Dear Marta,

Your layer-by-layer profile of the Cu--Ni(100) contact film calls for a formula that says how fast the copper excess dies away with depth. The derivation below first goes wrong through a bond count and is then mended.

\section*{Premises and conventions}

The film is a model fcc alloy with copper fraction $c$ deep inside. Layers parallel to the surface are numbered $p=0,1,2,\dots$ from the outermost layer inwards. Layer $p$ has copper fraction $c_p$, is laterally uniform, and has the excess $x_p=c_p-c$. Atoms interact with nearest neighbours through composition-independent bond energies $E_{ij}$, negative for binding. The mixing energy per unlike bond is
\begin{equation}
w=E_{\mathrm{CuNi}}-\tfrac12\left(E_{\mathrm{CuCu}}+E_{\mathrm{NiNi}}\right),
\end{equation}
so that $w>0$ favours unmixing and $w<0$ favours unlike neighbours. Occupations of different sites are treated as independent (the Bragg--Williams approximation). The lattice is rigid, and the total number of neighbours is $Z=12$. I also write
\begin{equation}
a=\frac{k_BT}{2w\,c(1-c)} .
\end{equation}

For the film take $c=0.5$ and $T=700$ K. The model has an assumed critical temperature of $T_c=600$ K at the top of its miscibility gap, so the film lies above the gap. Suppose that the outermost layer shows a copper excess $x_0$ of 8 atomic percent.

\section*{Wrong attempt: do not use this result}

This attempt is wrong, and its results carry a tilde. It argues that each atom has $Z$ neighbours, half of them towards the surface and half towards the bulk. There are then $Z/2$ bonds per site across each gap between layers, and the free energy per surface site is
\begin{equation}
\tilde F=\sum_p\Big\{\tfrac{Z}{2}\,w\big[c_p(1-c_{p+1})+c_{p+1}(1-c_p)\big]
+k_BT\big[c_p\ln c_p+(1-c_p)\ln(1-c_p)\big]\Big\},
\label{eq:wrongF}
\end{equation}
apart from terms linear in the $c_p$. Setting the derivative with respect to $c_p$ equal to the exchange chemical potential, subtracting the bulk condition and linearising gives
\begin{equation}
a\,x_p=\tfrac{Z}{2}\,(x_{p-1}+x_{p+1}).
\end{equation}
The trial form $x_p=x_0\tilde\lambda^{\,p}$ then yields
\begin{equation}
\tilde\lambda+\frac1{\tilde\lambda}=\frac{2a}{Z}=\frac{k_BT}{Z\,w\,c(1-c)} .
\label{eq:wronglambda}
\end{equation}
For the film this gives $\tilde\lambda=0.566$, a decay length of 1.76 layers. For $w<0$ it gives an alternating profile whose decay length diverges at $k_BT=2|w|c(1-c)Z$, whatever the face. Both conclusions are wrong.

\section*{The symptom}

One test fails to expose the mistake. In a uniform alloy, equation \eqref{eq:wrongF} gives the energy $Zwc(1-c)$ per atom, which is the correct bulk value. The attempt therefore places the spinodal correctly, at $a=Z$, where equation \eqref{eq:wronglambda} gives $\tilde\lambda=1$.

Reversing the sign of $w$ does expose it. Equation \eqref{eq:wronglambda} then merely changes $\tilde\lambda$ into $-\tilde\lambda$. It thus claims that a stack alternating between $c+\varepsilon$ and $c-\varepsilon$ gains as much from $w<0$ as a uniform change of composition gains from $w>0$ of the same magnitude.

Count the bonds of that stack on fcc(100). An atom has four neighbours in its own layer and four in each adjacent layer. In the alternating stack, eight neighbours sit in layers with the opposite deviation, but four sit in a layer with the same deviation. For $w<0$ the eight lower the energy and the four raise it. The net weight is $8-4=4$, whereas a uniform change has weight $8+4=12$. The two instabilities cannot share one temperature.

The free energy gives the same verdict. To second order in $\varepsilon$, the alternating stack changes it per atom by
\begin{equation}
\delta F=\left[\frac{k_BT}{2c(1-c)}+w\,(8-4)\right]\varepsilon^2 .
\label{eq:altcount}
\end{equation}
Give a fictitious alloy the same $|w|$ as the film but the opposite sign. The wrong formula makes its uniform state lose stability against alternation at 600 K. At that temperature the bracket in equation \eqref{eq:altcount} is 68.9 meV, which is positive, so the uniform state still resists this alternation.

\section*{The faulty line}

The fault is in equation \eqref{eq:wrongF}, in the factor $Z/2$ on the bonds between layers. It moves the bonds inside each layer into the gaps between layers. Bonds inside a layer couple $c_p$ to itself, while bonds across a gap couple it to $c_{p\pm1}$. A uniform alloy cannot distinguish the two kinds because all its layers have the same composition. A segregation profile can.

\section*{The mended derivation}

Let each atom have $z_l$ neighbours in its own layer and $z_v$ in each adjacent layer, with no bonds reaching further. Then
\begin{equation}
Z=z_l+2z_v .
\end{equation}
Each site owns $z_l/2$ bonds within its layer, and a bond there is unlike with probability $2c_p(1-c_p)$. Each site also owns $z_v$ bonds across the gap below it. Apart from linear terms, the free energy per surface site is therefore
\begin{equation}
\begin{split}
F=\sum_p\Big\{&w z_l\,c_p(1-c_p)
+w z_v\big[c_p(1-c_{p+1})+c_{p+1}(1-c_p)\big]\\
&+k_BT\big[c_p\ln c_p+(1-c_p)\ln(1-c_p)\big]\Big\}.
\end{split}
\label{eq:F}
\end{equation}

Every layer with $p\ge1$ has its full set of neighbours. The linear terms are then the same for all these layers and can be absorbed in the exchange chemical potential $\Delta\mu$. Equilibrium requires
\begin{equation}
w\big[z_l(1-2c_p)+2z_v(1-c_{p-1}-c_{p+1})\big]
+k_BT\ln\frac{c_p}{1-c_p}=\Delta\mu .
\end{equation}
Deep in the film all fractions equal $c$, and the same condition reads
\begin{equation}
wZ(1-2c)+k_BT\ln\frac{c}{1-c}=\Delta\mu .
\end{equation}
Subtracting the second from the first gives
\begin{equation}
k_BT\ln\frac{c_p(1-c)}{(1-c_p)c}
=2w\big[z_lx_p+z_v(x_{p-1}+x_{p+1})\big].
\label{eq:nonlinear}
\end{equation}
The neighbouring layers enter linearly, so only the logarithm of the layer's own composition needs expanding. To first order it is $x_p/[c(1-c)]$, which leads to
\begin{equation}
(a-z_l)\,x_p=z_v\,(x_{p-1}+x_{p+1}),\qquad p\ge1 .
\label{eq:linear}
\end{equation}
At $c=1/2$ the first omitted term of the logarithm is $4x_p^2/3$ times the retained one. For the excess found below in layer 1, this fraction is 0.21 percent.

Inserting $x_p=x_0\lambda^p$ gives
\begin{equation}
\boxed{\;\lambda+\frac1\lambda=K,\qquad
K=\frac1{z_v}\left[\frac{k_BT}{2w\,c(1-c)}-z_l\right]\;}
\label{eq:lambda}
\end{equation}
The two roots have product 1. The excess must vanish deep in the film, which selects the root with $|\lambda|<1$. The decay length in layers is $\xi=-1/\ln|\lambda|$.

\section*{What the sign of $w$ does}

\textbf{Unmixing, $w>0$.} A uniform change of composition by $\varepsilon$ costs, per atom and to second order,
\begin{equation}
\delta F=\left[\frac{k_BT}{2c(1-c)}-wZ\right]\varepsilon^2 .
\end{equation}
The bracket vanishes at the spinodal temperature $T_s$, given by $k_BT_s=2wc(1-c)Z$. Above it $a>Z$, hence $K>2$, and
\begin{equation}
\lambda=\frac K2-\sqrt{\frac{K^2}{4}-1}
\end{equation}
lies between 0 and 1. The profile decays monotonically. At the spinodal $K=2$ and $\lambda=1$, so the decay length diverges.

\textbf{Ordering, $w<0$.} Now $a=-|a|$ and
\begin{equation}
K=-\frac{|a|+z_l}{z_v}<0 .
\end{equation}
When $K<-2$, the decaying root is
\begin{equation}
\lambda=\frac K2+\sqrt{\frac{K^2}{4}-1},
\end{equation}
which lies between $-1$ and 0. Layers are alternately enriched and depleted. The decay length diverges at $K=-2$, that is, at
\begin{equation}
k_BT=2|w|\,c(1-c)\,(2z_v-z_l),
\label{eq:order}
\end{equation}
provided that $2z_v>z_l$. If $2z_v\le z_l$, then $K<-2$ at every positive temperature and this divergence is absent.

On fcc(100), $z_l=z_v=4$ and $2z_v-z_l=4$, in agreement with the bond count in equation \eqref{eq:altcount}. The fictitious alloy reaches the divergence at 200 K, whereas the wrong attempt put it at 600 K, three times as high.

On fcc(111), $z_l=6$ and $z_v=3$, so $2z_v-z_l=0$ and equation \eqref{eq:order} gives no divergence at positive temperature. The crystal below is still the same, however, and becomes unstable against alternation along its (100) stacking at $k_BT=8|w|c(1-c)$. The (111) formula for $w<0$ therefore needs a temperature above that value.

\section*{The film, and the size of the error}

The spinodal temperature is highest at $c=1/2$, where it meets the top of the symmetric miscibility gap. Thus $k_BT_c=wZ/2$, and
\begin{equation}
w=\frac{2k_BT_c}{Z}=8.62\ \mathrm{meV}.
\end{equation}
At 700 K this gives $a=14.0$ and $K=2.50$. The ratio between successive layers is
\begin{equation}
\lambda=0.500,\qquad \xi=1.44\ \text{layers}.
\end{equation}
The wrong attempt gave $\tilde\lambda=0.566$ and $\tilde\xi=1.76$ layers. Its decay length is too long by 22 percent. The copper excess in atomic percent is as follows.

\begin{center}
\begin{tabular}{ccc}
layer $p$ & mended & wrong \\
\hline
0 & 8.00 & 8.00 \\
1 & 4.00 & 4.53 \\
2 & 2.00 & 2.56 \\
3 & 1.00 & 1.45 \\
4 & 0.50 & 0.82
\end{tabular}
\end{center}

The ratio of the wrong excess to the mended one grows as $(\tilde\lambda/\lambda)^p$. In layer 4 the wrong excess is too large by 64 percent.

The sign of this error is the same throughout the range $T>T_s$. On fcc(100) with $w>0$, the mended and wrong right-hand sides are
\begin{equation}
K=\frac{3T}{T_s}-1,\qquad \tilde K=\frac{2T}{T_s},\qquad
K-\tilde K=\frac{T}{T_s}-1>0 .
\end{equation}
A larger right-hand side means a smaller decaying root, so the wrong profile reaches too deep. Close to the spinodal, set $\tau=T/T_s-1$. With $\lambda=e^{-1/\xi}$, equation \eqref{eq:lambda} becomes $2\cosh(1/\xi)=2+3\tau$, while the wrong one becomes $2\cosh(1/\tilde\xi)=2+2\tau$. Hence
\begin{equation}
\frac{\tilde\xi}{\xi}\to\sqrt{\frac32}\quad(T\to T_s),\qquad
\frac{\tilde\lambda}{\lambda}\to\frac32\quad(T\to\infty).
\end{equation}
The second limit follows from $\lambda\to1/K$ at large $K$. It is the ratio of the six bonds that the wrong attempt places across each gap to the four that are there.

The wrong decay length $\tilde\xi$ exceeds the mended $\xi$ at every temperature in the figure, which plots both against $T$ for fcc(100) with $w>0$, holding $c=0.5$ and $T_c=600$ K fixed. Both lengths rise steeply as the alloy is cooled towards the spinodal, and the vertical line marks the film at 700 K.

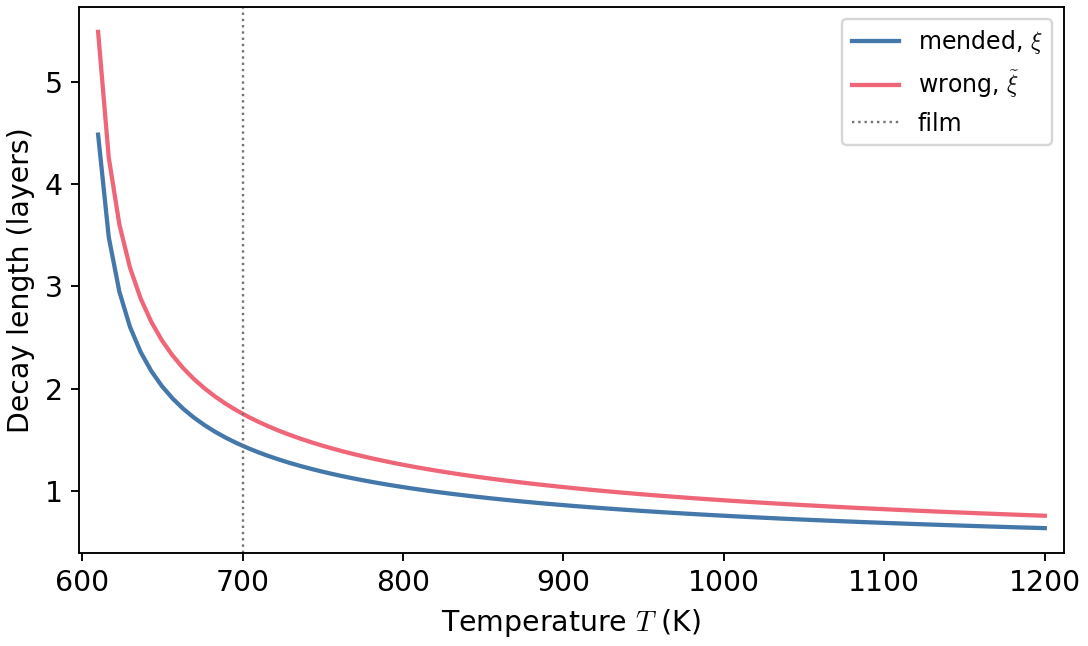

The face matters too. At the same temperature and composition, a (111) surface has $\lambda=0.451$, whereas the wrong formula returns $0.566$ for both faces.

For the fictitious ordering alloy at 700 K, the mended (100) ratio is $-0.234$ and the wrong one is $-0.566$. The wrong attempt thus exaggerates the oscillation in layer 1 by a factor of 2.41.

\section*{Reading a segregation energy from the outermost layer}

The slip also distorts the energy inferred from $x_0$. Let $-Hc_0$ collect the linear terms by which the outermost layer differs from a bulk layer, so that $H>0$ favours copper there. This layer has neighbours on one side only. Its equilibrium condition, minus the bulk one and linearised, is
\begin{equation}
(a-z_l)x_0-z_vx_1=\frac{H+w z_v(1-2c)}{2w}.
\end{equation}
At $c=1/2$ the missing-bond term on the right vanishes. With $x_1=\lambda x_0$ and $a-z_l=z_v(\lambda+1/\lambda)$, the left side reduces to $z_vx_0/\lambda$. Therefore
\begin{equation}
H=\frac{2w z_v\,x_0}{\lambda}.
\end{equation}
The supposed reading corresponds to $H=11.0$ meV. The wrong bond count replaces $z_v$ by $Z/2$ and $\lambda$ by $\tilde\lambda$, which gives 14.6 meV, too large by 33 percent.

For your profile, then, enter $z_l=4$ and $z_v=4$ separately in equation \eqref{eq:lambda}. A positive ratio between successive excesses indicates $w>0$ in this model, and a negative one indicates $w<0$.

Yours,

Henrik